# Resistive drop in a supply plane fed by an area array

Dear Clara,

The voltage lost between a supply contact and the worst-fed point of your redistribution plane follows from Ohm's law, charge conservation and one simplification of geometry. For a plane of sheet resistance $R_s$, loaded with a uniform current $J$ per unit area and fed through round contacts of radius $a$, the circular-cell model gives

$$
\Delta U=\frac{J R_s b^2}{2}\left[\ln\frac{b}{a}-\frac12+\frac{a^2}{2b^2}\right],\qquad b=\frac{P}{\sqrt{\pi}},
$$

where $P$ is the pitch of a square array. I derive this first, then calculate what the simplification does to the drop at the corner of the real square cell, and finish with your geometry.

## 1. Premises and signs

1. The plane is a uniform, isotropic, ohmic film of resistivity $\rho$ and thickness $t$. The current is steady, and its in-plane density does not vary through the thickness.
2. The load draws a current $J>0$ per unit area of plane, the same everywhere. Its unit is A/m², and it leaves the film perpendicular to its surface.
3. The contacts form an unbounded square array of pitch $P$. Each is a disc of radius $a<P/2$, and the film over every disc is held at the same potential $V_0$.
4. The potential $V$ in the plane has the periodicity and the mirror symmetries of the array.

I work with the drop $u=V_0-V$, which is zero on the contacts and positive where the plane lies below the supply potential. For a ground plane that collects the return current, the current and the potential difference both change sign, and the magnitudes below stay the same.

## 2. The equation for the drop

Let $\mathbf k$ be the current per unit width flowing in the film, in A/m. The in-plane field is $-\nabla V=\nabla u$, and the volume current density is $\nabla u/\rho$. Multiplying by the thickness gives

$$
\mathbf k=\frac{\nabla u}{R_s},\qquad R_s=\frac{\rho}{t}.
$$

Current therefore runs towards larger drop, away from the contacts.

Now take any patch of film outside the contacts. In the steady state, the current entering through its edge equals the current the load removes from its area. The outward flow is thus $-J$ times the area, and because this holds for every patch,

$$
\nabla\cdot\mathbf k=-J .
$$

With $R_s$ uniform, the two relations combine into

$$
\nabla^2u=-JR_s .
$$

## 3. From the array to one cell

Draw a square of side $P$ centred on each contact. Each side of the square is a mirror line of the array, so $u$ takes equal values at mirrored points. Its derivative perpendicular to the side is then zero, and no current crosses from one cell to the next. Each contact must supply its own cell, with total current

$$
I=JP^2 .
$$

Here comes the simplification. Replace the square by a disc of radius $b$, concentric with the contact, and let no current cross its edge. To keep the contact current unchanged, the areas must agree:

$$
\pi b^2=P^2\quad\Longrightarrow\quad b=\frac{P}{\sqrt\pi}.
$$

Since $a<P/2<P/\sqrt\pi$, the contact fits inside the disc. The problem is now

$$
\nabla^2u=-JR_s\ \ (a<r<b),\qquad u(a)=0,\qquad \left.\frac{\partial u}{\partial r}\right|_{r=b}=0 .
$$

It has one solution. If there were two, their difference $w$ would satisfy $\nabla^2w=0$, with $w=0$ at $r=a$ and zero normal derivative at $r=b$. Green's identity would give

$$
\int|\nabla w|^2\,dA=\oint w\,\frac{\partial w}{\partial n}\,ds=0,
$$

because one factor of the edge integrand is zero on each circle. So $w$ would be constant, and its value at $r=a$ makes that constant zero. Rotating a solution gives another solution, hence the same one, and $u$ depends on $r$ alone.

## 4. Solving the circular cell

You can obtain the gradient by counting current. The circle of radius $r$ is crossed outwards by the current that the load takes from the ring between $r$ and $b$:

$$
2\pi r\,k(r)=J\pi(b^2-r^2).
$$

Ohm's law for the film then gives

$$
\frac{du}{dr}=R_sk(r)=\frac{JR_s}{2}\left(\frac{b^2}{r}-r\right).
$$

Integrate outwards from the contact rim, where $u=0$:

$$
u(r)=\frac{JR_s}{2}\left[b^2\ln\frac ra-\frac{r^2-a^2}{2}\right].
$$

To check this against the differential equation, form $r\,du/dr=JR_s(b^2-r^2)/2$. Its derivative is $-JR_sr$, and division by $r$ returns $\nabla^2u=-JR_s$. Both edge conditions hold as well.

For $a<r<b$ the gradient is positive, so the drop rises all the way to the outer edge. The largest drop is $u(b)$:

$$
\Delta U=\frac{JR_s}{2}\left[b^2\ln\frac ba-\frac{b^2-a^2}{2}\right]
=\frac{JR_sb^2}{2}\left[\ln\frac ba-\frac12+\frac{a^2}{2b^2}\right].
$$

The logarithm comes from the current crowding into the contact. The $-\tfrac12$ appears because the load removes current on the way out. The last term comes from the lower limit, $r=a$, in the integral of the term $-r$ of the gradient.

## 5. An energy check and the mean drop

The heat produced in the film gives an independent check on the profile. Per unit area it is $R_sk^2$, so one cell dissipates

$$
Q=\int_a^bR_s\left[\frac{J(b^2-r^2)}{2r}\right]^2 2\pi r\,dr
=\frac{\pi R_sJ^2}{2}\int_a^b\left(\frac{b^4}{r}-2b^2r+r^3\right)dr .
$$

Carrying out the three integrals gives

$$
Q=\frac{\pi R_sJ^2b^4}{2}\left[\ln\frac ba-\frac34+\frac{a^2}{b^2}-\frac{a^4}{4b^4}\right].
$$

The same heat must equal the power that the load fails to receive, $J\int u\,dA$. Inserting $u(r)$ and integrating over the ring does reproduce $Q$. Dividing by the cell current $J\pi b^2$ gives the drop averaged over the whole cell, contact included:

$$
\bar u=\frac{JR_sb^2}{2}\left[\ln\frac ba-\frac34+\frac{a^2}{b^2}-\frac{a^4}{4b^4}\right].
$$

If your load responds to the average supply voltage, use $\bar u$. If its weakest point matters, use $\Delta U$.

## 6. What the square corner adds

The corner of the square lies at a distance $P/\sqrt2$ from the contact, beyond $b=P/\sqrt\pi$. To find the drop there, I return to the square cell with scaled coordinates $\xi=x/P$, $\eta=y/P$, and set

$$
\varrho=\sqrt{\xi^2+\eta^2},\qquad \varepsilon=\frac aP,\qquad K=\frac{JR_sP^2}{2\pi}.
$$

Because $b^2=P^2/\pi$, this $K$ is also the prefactor $JR_sb^2/2$ of the circular result. Writing $u=KF+\text{constant}$ turns the equation for the drop into $\nabla^2F=-2\pi$ in the scaled coordinates.

**Building the solution from rows.** For a row of contacts along $\eta=0$, define

$$
\ell(\xi,\eta)=\tfrac12\ln\left[1-2e^{-2\pi|\eta|}\cos2\pi\xi+e^{-4\pi|\eta|}\right].
$$

This is $\ln|1-e^{2\pi i(\xi+i|\eta|)}|$, the real part of an analytic function's logarithm, and is harmonic away from $\eta=0$. Add up all rows and include a parabola:

$$
F(\xi,\eta)=\pi\eta(1-\eta)+\sum_{m=-\infty}^{\infty}\ell(\xi,\eta-m),\qquad 0\le\eta\le1,
$$

repeated with period 1 in $\eta$. It has the properties we need:

- Between the rows, the sum is harmonic and the parabola gives $\nabla^2F=-2\pi$.
- Across $\eta=0$, the repeated parabola is $\pi|\eta|-\pi\eta^2$. Its kink joins with the nearest row to give $\pi|\eta|+\ell(\xi,\eta)=\ln|2\sin\pi(\xi+i\eta)|$, which is smooth except at the contact centres. There it behaves as $\ln(2\pi\varrho)$.
- $F$ is even and has period 1 in both coordinates. It is therefore also even about $\xi=\tfrac12$ and $\eta=\tfrac12$, and no current crosses the cell sides.

**Near a contact.** Collecting the constants at the origin gives

$$
F=\ln\varrho+c_0-\frac{\pi\varrho^2}{2}+h,\qquad c_0=\ln2\pi+2\sum_{n=1}^{\infty}\ln\left(1-e^{-2\pi n}\right),
$$

where $h$ is harmonic near the origin and zero there. The difference $F(\eta,\xi)-F(\xi,\eta)$ is harmonic and periodic, since its logarithms cancel. It is thus bounded, and by Liouville's theorem constant. On $\xi=\eta$ it is zero, so $F$ is unchanged when the axes are swapped. Together with evenness, this leaves $h$ with terms $\varrho^{4k}\cos4k\theta$, $k\ge1$, and so $h=O(\varrho^4)$.

**Fixing the contact potential.** Take

$$
U=K\left[F-c_0-\ln\varepsilon+\frac{\pi\varepsilon^2}{2}\right].
$$

On the rim $\varrho=\varepsilon$ it equals $Kh$, which is $K\,O(\varepsilon^4)$. The difference between $U$ and the true drop is harmonic and periodic outside the contacts. By the maximum principle its extremes lie on the rims, so $U$ is correct everywhere to that order.

**At the corner.** For $\xi=\eta=\tfrac12$ the parabola contributes $\pi/4$, and the rows lie in pairs at distances $\tfrac12,\tfrac32,\dots$ Hence

$$
\Delta U_{\rm corner}=K\left[\ln\frac Pa+\lambda+\frac{\pi a^2}{2P^2}\right]+K\,O\!\left(\frac{a^4}{P^4}\right),
$$

$$
\lambda=\frac\pi4-\ln2\pi+2\sum_{n=1}^{\infty}\ln\frac{1+e^{-(2n-1)\pi}}{1-e^{-2n\pi}} .
$$

The sum gives $\lambda=$ −0.9640. In the same variables, the circular result reads

$$
\Delta U=K\left[\ln\frac Pa-\frac12\ln\pi-\frac12+\frac{\pi a^2}{2P^2}\right].
$$

The logarithm and the quadratic term agree. Subtraction leaves

$$
\Delta U_{\rm corner}-\Delta U=\kappa K+K\,O\!\left(\frac{a^4}{P^4}\right),\qquad \kappa=\lambda+\frac12+\frac12\ln\pi,
$$

with $\kappa=$ 0.108. The correction is positive, and up to fourth order in $a/P$ it does not depend on the contact radius. You can keep the circular formula and add $\kappa K$ when you need the corner of the square.

## 7. Your plane

Consider a model of your copper redistribution plane, 5 µm thick, with supply contacts at a pitch of 150 µm. I take an assumed resistivity of 2 × 10⁻⁸ Ω m, a contact radius of 25 µm and a load of 1 A/mm². The voltages below belong to this model.

The sheet resistance and the equivalent cell radius are

- $R_s=\rho/t=$ 4 mΩ,
- $b=P/\sqrt\pi=$ 84.6 µm.

Each contact supplies $JP^2=$ 22.5 mA. The prefactor $JR_sb^2/2$ is 14.3 µV, and the bracket is 0.763. Their product is the largest drop in the circular cell:

**$\Delta U=$ 10.9 µV.**

The mean drop over the cell is 7.95 µV. For the corner of the square cell, the added term $\kappa K$ is 1.55 µV, which brings the drop there to 12.5 µV with the fourth-order term left out.

All three drops fall as the contacts grow, most steeply while the contacts are small, and the corner of the square stays 1.55 µV above the edge of the circular cell. The curves show these two drops and the mean $\bar u$ against the contact radius $a$, again without the fourth-order term at the corner. The pitch is held at 150 µm, the thickness at 5 µm, the resistivity at 2 × 10⁻⁸ Ω m and the load at 1 A/mm², and the vertical line marks the radius of 25 µm used above.

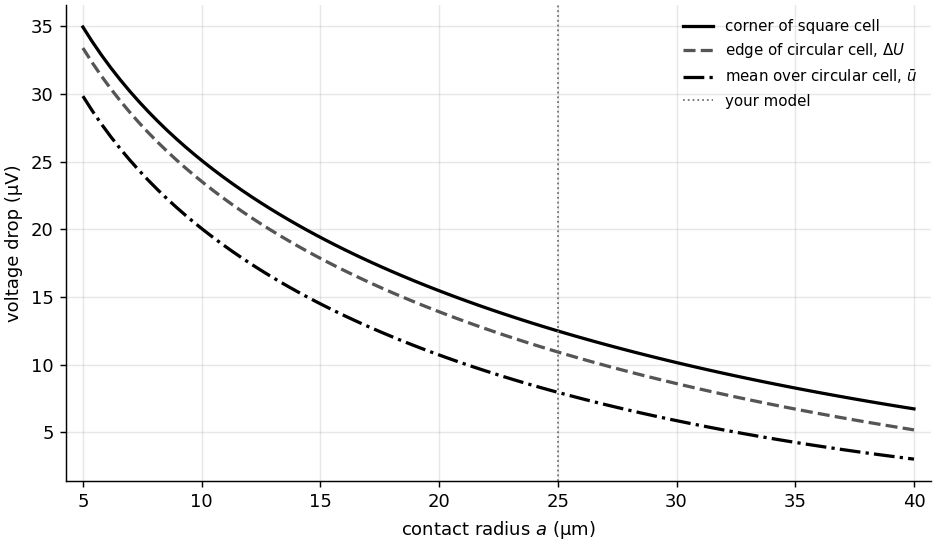

Yours,
Tomas